\section*{How long is a hydrogen pilot flame, and what changes it?}

A hydrogen pilot flame in a burn box stands on a round nozzle of radius $a$ and is surrounded by air. Its length $L$ is the distance from the nozzle exit to the farthest point of the surface on which hydrogen and oxygen meet in stoichiometric proportion. A short model gives $L$, and the formula then answers questions about changed flows, gases and pressures.

\subsection*{The model}

The premises are:
\begin{itemize}
\item The flame is steady. Fuel stream and surrounding gas enter at $x=0$ with the same temperature and pressure, and both move at the same constant axial speed $u$.
\item All species have the same constant diffusivity $D$. Diffusion along $x$ is omitted, and the surrounding gas extends without limit in the radial direction $r$.
\item The reaction $2\,\mathrm{H_2}+\mathrm{O_2}\rightarrow 2\,\mathrm{H_2O}$ is so fast that hydrogen and oxygen do not coexist.
\end{itemize}

Let $y$ be the mole fraction of hydrogen in the fuel stream and $X$ that of oxygen in the surrounding gas. The remainder of each stream is nitrogen, treated as inert. Both streams enter with total molar concentration $C$. Because the reaction consumes two hydrogen molecules per oxygen molecule, the combination $b=C_{\mathrm{H_2}}-2C_{\mathrm{O_2}}$ has no source. It equals $yC$ in the entering fuel stream and $-2XC$ in the entering surrounding gas. The scaled quantity $Z=(b+2XC)/(yC+2XC)$ is therefore 1 in the first and 0 in the second, and it obeys
\begin{equation}
u\,\frac{\partial Z}{\partial x}=\frac{D}{r}\,\frac{\partial}{\partial r}\left(r\,\frac{\partial Z}{\partial r}\right).
\end{equation}
The flame lies where $b=0$, which means
\begin{equation}
Z_{\mathrm{st}}=\frac{2X}{y+2X}=\frac{1}{1+S},\qquad S=\frac{y}{2X}.
\end{equation}
Here $S$ is the volume of surrounding gas that burns one volume of fuel stream.

Each element of the nozzle area spreads downstream as a Gaussian. On the axis, the sum over the nozzle disc is
\begin{equation}
Z(0,x)=\int_0^a \frac{u}{4\pi D x}\,e^{-ur^2/(4Dx)}\,2\pi r\,dr
=1-e^{-ua^2/(4Dx)}.
\end{equation}
This value falls with $x$. At a given $x$, $Z$ is the convolution of a uniform disc with a Gaussian, so it does not increase with $r$. The farthest point of the flame surface is thus on the axis. Setting $Z(0,L)=Z_{\mathrm{st}}$ and inserting the volume flow $Q=\pi a^2u$ of the fuel stream gives
\begin{equation}
L=\frac{Q}{4\pi D\,\ln(1+1/S)}=\frac{Q}{4\pi D\,\ln(1+2X/y)}.
\end{equation}
The nozzle radius enters through $Q$ alone.

\subsection*{The question}

A model pilot burns pure hydrogen at $Q=10$ cm$^3$/s, measured at the temperature and pressure of the model, from a nozzle of diameter 2 mm. The assumed diffusivity is $D=1$ cm$^2$/s, and the assumed oxygen mole fraction of the air is $X=0.21$. Then $S=2.38$, the speed is $u=3.18$ m/s, and the flame length is $L=2.27$ cm.

One condition is now changed at a time. In each case the speed of the surrounding gas is matched to the new speed of the fuel stream. Does the flame become longer or shorter, and by what factor?

\begin{enumerate}
\item The hydrogen flow is doubled.
\item The nozzle diameter is halved at the same flow.
\item The oxygen mole fraction of the surrounding gas drops to 0.15.
\item Nitrogen is added to the hydrogen until $y=1/2$, with the hydrogen flow unchanged.
\item Half of the hydrogen is replaced by nitrogen, with the total flow unchanged.
\item The pressure is halved at the same temperature and the same molar flow of hydrogen.
\end{enumerate}

Except in case 6, $D$ keeps its value.

\subsection*{Prediction by reasoning}

\textbf{Case 1: longer, by a factor of 2.} The length is proportional to $Q$, and nothing else in the formula changes.

\textbf{Case 2: no change.} Halving the diameter makes the gas four times as fast. The time for diffusion across the jet scales as $a^2/D$ and becomes four times shorter. The distance travelled in that time stays the same.

\textbf{Case 3: longer, by a factor between 1 and 1.40.} With less oxygen, each volume of hydrogen needs more surrounding gas, so the axis reaches stoichiometric proportion farther downstream. The upper bound is the ratio of the two oxygen fractions. The function $\ln(1+2X/y)$ is concave in $X$ and vanishes at $X=0$, so it falls by a smaller factor than $X$ does.

\textbf{Case 4: longer, by a factor between 1 and 2.} Two effects compete. The total flow doubles, which lengthens the flame. Each volume of the diluted stream needs half as much air, which shortens it. To find the winner, write $Q=Q_{\mathrm{H}}/y$ with a fixed hydrogen flow $Q_{\mathrm{H}}$:
\begin{equation}
L=\frac{Q_{\mathrm{H}}}{4\pi D\,y\ln(1+2X/y)}.
\end{equation}
With $z=2X/y$, the derivative of the $y$-dependent part of the denominator is
\begin{equation}
\frac{d}{dy}\left[y\ln\left(1+\frac{2X}{y}\right)\right]
=\ln(1+z)-\frac{z}{1+z}
=\int_0^z\frac{t\,dt}{(1+t)^2}>0.
\end{equation}
The denominator therefore shrinks as $y$ falls, and the flame grows. The growth stays below a factor of 2 because the logarithm itself increases.

\textbf{Case 5: shorter, by a factor between 1/2 and 1.} The stream has the composition of case 4 but half its total flow. Since $L$ is proportional to $Q$ at fixed composition, the factor is half that of case 4.

\textbf{Case 6: no change.} At fixed molar flow and temperature, the ideal-gas law doubles $Q$. In the Chapman--Enskog theory of dilute gases, diffusivity at fixed temperature and composition is inversely proportional to pressure. With this scaling for the common $D$, it doubles too. The ratio $Q/D$ is unchanged, and $S$ contains mole fractions alone.

\subsection*{Prediction by calculation}

Marking changed quantities with a prime, the length formula gives
\begin{equation}
\frac{L'}{L}=\frac{Q'}{Q}\,\frac{D}{D'}\,
\frac{\ln(1+2X/y)}{\ln(1+2X'/y')}.
\end{equation}
For case 3 only the logarithms differ:
\begin{equation}
\frac{L'}{L}=\frac{\ln(1+2\times 0.21)}{\ln(1+2\times 0.15)}=1.34.
\end{equation}
For case 4 the flow ratio is 2 and $2X'/y'=4X$:
\begin{equation}
\frac{L'}{L}=2\,\frac{\ln(1+2\times 0.21)}{\ln(1+4\times 0.21)}=1.15.
\end{equation}
Case 5 has the same logarithms with a flow ratio of 1. All six results are:

\begin{center}
\begin{tabular}{llcc}
Case & Change & $L'/L$ & $L'$ (cm)\\
\hline
1 & hydrogen flow doubled & 2 & 4.54\\
2 & nozzle diameter halved & 1 & 2.27\\
3 & less oxygen around the flame & 1.34 & 3.03\\
4 & nitrogen added, hydrogen flow fixed & 1.15 & 2.61\\
5 & nitrogen substituted, total flow fixed & 0.575 & 1.31\\
6 & pressure halved, molar flow fixed & 1 & 2.27
\end{tabular}
\end{center}

The calculated factors lie within the bounds found by reasoning. Cases 4 and 5 show that the phrase ``diluted with nitrogen'' does not fix even the sign of the change: the flow that is held constant must be named. To keep the original length with the half-and-half mixture, the hydrogen flow has to be reduced to 0.869 of its original value, which is 8.69 cm$^3$/s in this model.

Dilution lengthens the flame when the hydrogen flow is fixed and shortens it when the total flow is fixed, and the two curves separate steadily from their common point at pure hydrogen, $y=1$. Plotted is the length $L$ against the hydrogen mole fraction $y$ of the fuel stream, with the fixed flow equal to 10 cm$^3$/s in each case, $D=1$ cm$^2$/s and $X=0.21$.

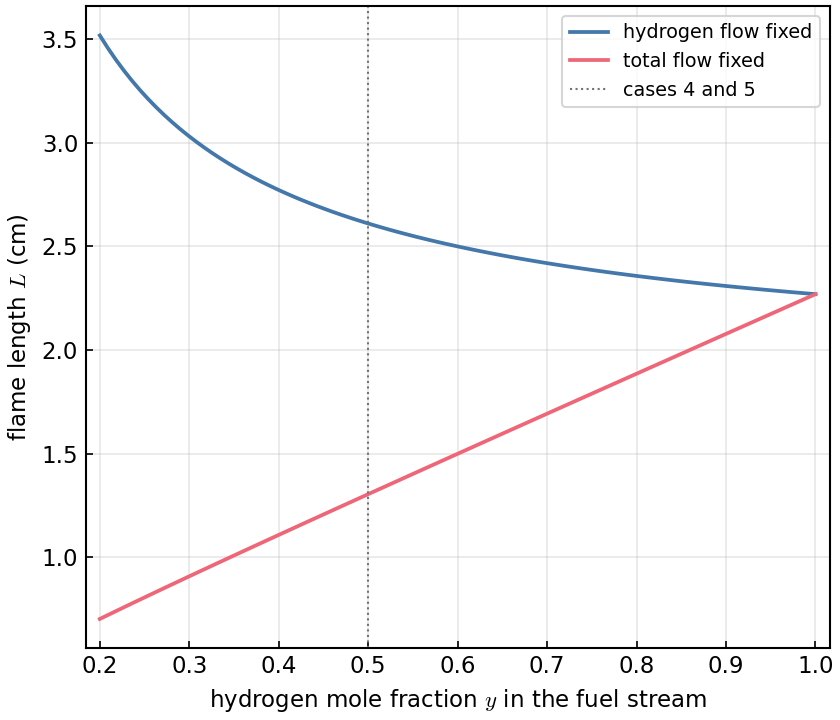

